Dear colleague,

Together with the rate constant, a tracer curve from your jet-stirred reactor fixes the first-order conversion in the same reactor. I derive this from a transport equation, work out the tank and tube formulas, and end by extracting a rate constant with the help of a carbon dioxide washout.

## 1. Premises and conventions

The vessel has volume $V$, one inlet and one outlet. Gas passes through it at the constant volumetric flow $Q$, measured at the temperature and pressure of the vessel. Both are uniform, and the velocity field $\mathbf u$ is steady with $\nabla\cdot\mathbf u=0$. Tracer and reactant are dilute, so neither they nor the reaction alter the flow.

A concentration $c(\mathbf r,t)$ obeys

$$\frac{\partial c}{\partial t}=-\nabla\cdot(\mathbf u c-D\nabla c)-kc. \tag{1}$$

Here $D(\mathbf r)\ge 0$ contains molecular diffusion and, as a model, the mixing by the jets. It is taken to be the same for tracer and reactant. The rate constant $k$ is uniform in the vessel for the reactant and zero for the tracer. The walls pass neither species and adsorb neither.

The vessel is *closed*: material crosses the inlet and the outlet by convection alone. The feed therefore brings in $Qc_{\rm in}$ moles per unit time, and $Qc_{\rm out}$ moles leave, where $c_{\rm out}$ is the average of $c$ over the outlet, weighted with the local flow. Integrating (1) over the vessel with the divergence theorem gives

$$\frac{d}{dt}\int_V c\,dV=Qc_{\rm in}-Qc_{\rm out}-k\int_V c\,dV. \tag{2}$$

The last premise is *complete washout*: if the feed carries no tracer, the amount of tracer in the vessel tends to zero, whatever its initial distribution. This excludes a sealed pocket of finite volume. Concentrations that start and are fed non-negative stay non-negative.

## 2. The distribution and the step response

Inject $n$ moles of tracer at $t=0$, so that $c_{\rm in}=(n/Q)\,\delta(t)$, into a vessel free of tracer. Define

$$E(t)=\frac{Q\,c_{\rm out}(t)}{n},\qquad t\ge 0. \tag{3}$$

Then $E\,dt$ is the fraction of the tracer that leaves between $t$ and $t+dt$. Integrate (2) with $k=0$ from just before the pulse to infinity. The inventory is zero at both ends, by the initial condition and by complete washout, so $0=n-Q\int c_{\rm out}\,dt$, or

$$\int_0^\infty E(t)\,dt=1.$$

Equation (1) is linear and its coefficients do not depend on time. Any feed can thus be cut into pulses. The slice fed at time $t-a$ during $da$ carries $Qc_{\rm in}(t-a)\,da$ moles, and by (3) it contributes $c_{\rm in}(t-a)E(a)\,da$ to the outlet concentration at time $t$. The sum is

$$c_{\rm out}(t)=\int_0^\infty E(a)\,c_{\rm in}(t-a)\,da. \tag{4}$$

For a feed switched from zero to $c_0$ at $t=0$, this gives

$$\frac{c_{\rm out}(t)}{c_0}=F(t)=\int_0^tE(a)\,da.$$

If instead the vessel is first filled uniformly with tracer at $c_0$ and the tracer feed is then stopped, linearity gives the complementary signal

$$W(t)=1-F(t)=\int_t^\infty E(a)\,da. \tag{5}$$

This is the washout curve.

## 3. Why the mean is $V/Q$

Consider the step from zero to $c_0$. The uniform field $c_0$ satisfies the tracer equation with feed $c_0$, because $\nabla\cdot\mathbf u=0$. The difference $c_0-c$ therefore satisfies the same equation with tracer-free feed. By complete washout its inventory tends to zero, so the tracer inventory tends to $c_0V$.

Now integrate (2) with $k=0$ from $0$ to $\infty$:

$$c_0V=Qc_0\int_0^\infty\bigl[1-F(t)\bigr]dt=Qc_0\int_0^\infty W(t)\,dt.$$

Insert (5) and exchange the order of integration, which Tonelli's theorem permits because $E\ge0$:

$$\int_0^\infty W\,dt=\int_0^\infty E(a)\left(\int_0^a dt\right)da=\int_0^\infty aE(a)\,da.$$

Hence

$$\boxed{\;\langle t\rangle=\int_0^\infty tE(t)\,dt=\frac VQ\equiv\tau\;} \tag{6}$$

The pattern of flow and mixing has dropped out. The same exchange with an extra factor $t$ gives the second moment from the washout curve:

$$\langle t^2\rangle=2\int_0^\infty tW(t)\,dt. \tag{7}$$

The variance is $\sigma^2=\langle t^2\rangle-\tau^2$. With $\theta=t/\tau$, the distribution per unit $\theta$ is $E_\theta=\tau E$, and the reduced variance is $\sigma_\theta^2=\sigma^2/\tau^2$.

### A stirred vessel with a pocket

An example shows what (6) does and does not tell you. Let a perfectly mixed zone of volume $V_1$ carry the through-flow $Q$ and exchange gas at the rate $q$ with a mixed pocket of volume $V_2$, where $V_1+V_2=V$. The washout signals $W_1$ and $W_2$ of the two zones start at 1 and obey

$$V_1\dot W_1=-(Q+q)W_1+qW_2,\qquad V_2\dot W_2=q(W_1-W_2).$$

Write $I_i=\int_0^\infty W_i\,dt$. The sum of the equations is $V_1\dot W_1+V_2\dot W_2=-QW_1$, and its integral gives $I_1=V/Q=\tau$, in agreement with (6). The integral of the second equation gives $I_2=\tau+V_2/q$. Multiplying the sum by $t$ and integrating by parts gives

$$\int_0^\infty tW_1\,dt=\frac{V_1I_1+V_2I_2}{Q}=\tau^2+\frac{V_2^2}{qQ}.$$

With (7), the reduced variance is

$$\sigma_\theta^2=1+\frac{2V_2^2Q}{qV^2}. \tag{8}$$

At fixed $V$ and $Q$ the pocket leaves the mean unchanged and raises the variance. A correct mean is thus no proof of perfect mixing.

## 4. First-order conversion

Let $g(\mathbf r,t)$ be the tracer field after a pulse at $t=0$, and try $c=e^{-kt}g$ for the reactant. Differentiation gives

$$\frac{\partial c}{\partial t}=e^{-kt}\frac{\partial g}{\partial t}-kc=-\nabla\cdot(\mathbf uc-D\nabla c)-kc,$$

since $e^{-kt}$ does not depend on position. This is (1). The boundary conditions are linear and keep their form, and the factor equals 1 at the moment of injection, so the pulse is the same. A reactant pulse therefore produces the outlet response $E(t)e^{-kt}$ in place of $E(t)$.

Use this response in the superposition (4) with a constant feed $c_{\rm in}$. Define the conversion by $1-X=c_{\rm out}/c_{\rm in}$ in the steady state. Then

$$\boxed{\;1-X=\int_0^\infty E(t)e^{-kt}\,dt=\widehat E(k)\;} \tag{9}$$

where $\widehat E(s)=\int_0^\infty E(t)e^{-st}dt$ is the Laplace transform. Two consequences follow.

**Weak conversion.** Write $K=k\tau$. If the second moment is finite, expanding the exponential under the integral gives

$$X=K-\tfrac12K^2\left(1+\sigma_\theta^2\right)+o(K^2). \tag{10}$$

The first term depends on the mean alone. The shape of the distribution enters in the second term, through the variance.

**A bound.** The function $e^{-kt}$ is convex in $t$ and lies on or above its tangent at $t=\tau$:

$$e^{-kt}\ge e^{-k\tau}\left[1-k(t-\tau)\right].$$

Multiply by $E$ and integrate. The term linear in $t-\tau$ vanishes by (6), and

$$1-X\ge e^{-k\tau}. \tag{11}$$

Equality holds for plug flow, $E=\delta(t-\tau)$. Read the other way, a measured $X$ implies $k\ge-\ln(1-X)/\tau$. Under these premises the plug-flow formula therefore cannot overestimate $k$.

## 5. $N$ equal tanks in series

Divide $V$ into $N$ perfectly mixed tanks of volume $V/N$, with flow $Q$ from each to the next and no return flow. Let $a=N/\tau$. The tracer balance (2) for tank $j$, divided by its volume, is

$$\frac{dc_j}{dt}=a\,(c_{j-1}-c_j).$$

A pulse of $n$ moles fed to the first tank raises its concentration at once to $nN/V$, after which it decays as $e^{-at}$. With $E_j=Qc_j/n$ this means $E_1=ae^{-at}$. For $j\ge2$ the tank starts empty, and the integrating factor $e^{at}$ gives

$$E_j(t)=a\int_0^te^{-a(t-s)}E_{j-1}(s)\,ds.$$

Suppose that $E_{j-1}(s)=a^{j-1}s^{j-2}e^{-as}/(j-2)!$, which is true for $j=2$. The exponentials combine to $e^{-at}$, and the remaining integral is $\int_0^ts^{j-2}ds=t^{j-1}/(j-1)$. Thus

$$E_j(t)=\frac{a^jt^{j-1}}{(j-1)!}e^{-at},$$

which completes the induction. Put $j=N$, $a=N/\tau$ and multiply by $\tau$:

$$\boxed{\;E_\theta=\frac{N(N\theta)^{N-1}}{(N-1)!}e^{-N\theta}\;} \tag{12}$$

The moments follow from $\int_0^\infty x^{p}e^{-x}dx=p!$ with $x=N\theta$:

$$\langle\theta^m\rangle=\frac{(N+m-1)!}{(N-1)!\,N^m}.$$

So $\langle\theta\rangle=1$, as (6) demands, and $\langle\theta^2\rangle=(N+1)/N$. The reduced variance is

$$\sigma_\theta^2=\frac{N+1}{N}-1=\frac1N. \tag{13}$$

For the conversion, insert the distribution in (9) and use the same integral with $x=(a+k)t$:

$$1-X=\frac{a^N}{(N-1)!}\int_0^\infty t^{N-1}e^{-(a+k)t}dt=\left(\frac{a}{a+k}\right)^N,$$

$$\boxed{\;1-X=\left(1+\frac{k\tau}{N}\right)^{-N}\;} \tag{14}$$

The steady balances confirm this without any tracer argument. In tank $j$, $Q(c_{j-1}-c_j)=k(V/N)c_j$, so each tank divides the concentration by $1+k\tau/N$, and $N$ tanks do so $N$ times. As $N\to\infty$ at fixed $k\tau$, (14) tends to the plug-flow result $e^{-k\tau}$.

Solving (14) for the rate constant gives

$$k=\frac N\tau\left[(1-X)^{-1/N}-1\right]. \tag{15}$$

The washout curve for comparison with a tracer experiment is

$$W_N(\theta)=e^{-N\theta}\sum_{j=0}^{N-1}\frac{(N\theta)^j}{j!}. \tag{16}$$

To verify it, note that $W_N(0)=1$ and differentiate: the terms cancel in pairs except $-N(N\theta)^{N-1}e^{-N\theta}/(N-1)!=-E_\theta$, as (5) requires. In particular, $W_1=e^{-\theta}$ and $W_2=(1+2\theta)e^{-2\theta}$.

## 6. The laminar tube

Take a straight round tube of radius $R$ and length $L$ with the parabolic profile

$$u(r)=2U\left(1-\frac{r^2}{R^2}\right),\qquad U=\frac{Q}{\pi R^2},$$

over its whole length, and set $D=0$. The mean time is $\tau=V/Q=L/U$. Gas on the streamline at radius $r$ needs the time

$$t=\frac{L}{u(r)}=\frac{\tau}{2(1-y)},\qquad y=\frac{r^2}{R^2}.$$

The earliest arrival, on the axis, is at $t=\tau/2$. At a later time $t$, initial gas remains on those streamlines for which $ut<L$, that is, $1-y<\tau/(2t)$. They fill the fraction $\tau/(2t)$ of the tube volume, which tends to zero, so complete washout holds.

A feed of uniform concentration loads each streamline in proportion to its flow. The share of the flow between $r$ and $r+dr$ is

$$\frac{2\pi r\,u\,dr}{Q}=2(1-y)\,dy.$$

From $1-y=\tau/(2t)$ follows $dy=\tau\,dt/(2t^2)$. The share leaving between $t$ and $t+dt$ is therefore

$$E(t)\,dt=\frac{\tau}{t}\cdot\frac{\tau}{2t^2}\,dt,$$

$$\boxed{\;E(t)=\frac{\tau^2}{2t^3}\quad(t>\tau/2),\qquad E(t)=0\quad(t<\tau/2)\;} \tag{17}$$

Its integral is 1 and its mean is $\int_{\tau/2}^\infty\tau^2/(2t^2)\,dt=\tau$. The second moment cut off at time $b$ is $\tfrac12\tau^2\ln(2b/\tau)$, which grows without bound as $b\to\infty$. The variance is infinite, so neither (10) nor a match of variances to (13) can be used for this tube.

The conversion remains well defined. With $t=\tau v/2$ in (9),

$$1-X=2\int_1^\infty\frac{e^{-k\tau v/2}}{v^3}\,dv=2\,\mathcal E_3\!\left(\frac{k\tau}{2}\right), \tag{18}$$

where $\mathcal E_3(z)=\int_1^\infty e^{-zv}v^{-3}dv$ is the exponential integral of order 3.

## 7. A jet-stirred reactor traced with carbon dioxide

Consider a model experiment on a precursor vapour for oxide deposition, dilute in nitrogen, that decays irreversibly and to first order in the gas. All flows, conditions and readings below are invented for the exercise. Carbon dioxide serves as the inert tracer, and the premises of section 1 are adopted.

The vessel volume is 60 cm³. The feed is metered as 10 cm³/s at 300 K and at the reactor pressure, then enters the vessel preheated to 900 K. By the ideal gas law, the flow at vessel conditions is

$$Q=Q_{\rm m}\frac{T_{\rm r}}{T_{\rm m}},$$

which is 30.0 cm³/s. Equation (6) then gives a mean residence time $\tau$ of 2.00 s.

The vessel is filled with a uniform carbon dioxide mixture, and the tracer feed is stopped at $t=0$. The table compares the outlet signal, divided by its initial value, with (16). The time $\tau$ is not fitted.

| $t$ / s | reading | one tank, $W_1$ | two tanks, $W_2$ |
|---|---|---|---|
| 1.00 | 0.610 | 0.607 | 0.736 |
| 2.00 | 0.370 | 0.368 | 0.406 |
| 4.00 | 0.135 | 0.135 | 0.0916 |
| 6.00 | 0.0500 | 0.0498 | 0.0174 |

The largest deviation from the one-tank curve is 0.0035; from the two-tank curve it is 0.13. Of these two models I therefore take $N=1$.

With the precursor in the feed, the steady outlet concentration is a fraction $1-X$ of the inlet concentration, read as 0.25. Equation (15) with $N=1$ becomes

$$k=\frac{1}{\tau}\,\frac{X}{1-X}.$$

The same conversion read with the other distributions would give 1.00 s⁻¹ for two tanks, 0.904 s⁻¹ for the laminar tube by (18), and 0.693 s⁻¹ for plug flow. The plug-flow value is the smallest, in accord with (11), and the one-tank value exceeds it by a factor of 2.16. For this model experiment, the carbon dioxide trace selects the one-tank rate constant, $k$ = 1.50 s⁻¹.

The plot below shows the unreacted fraction $1-X$ against $k$ for the four distributions, all with the mean residence time $\tau$ = 2.00 s. The curves start together at small $k$, where the mean alone matters, and then separate. The horizontal line at the reading 0.25 meets the plug-flow curve first and the one-tank curve last, and each crossing marks the rate constant that the distribution in question would give.

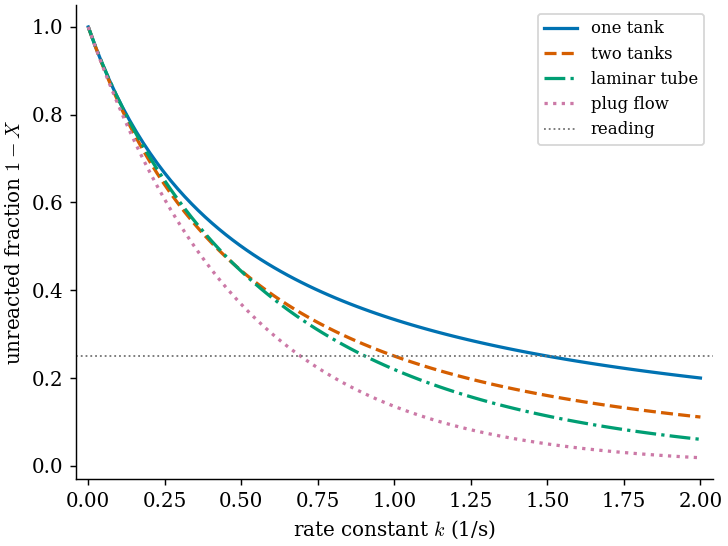

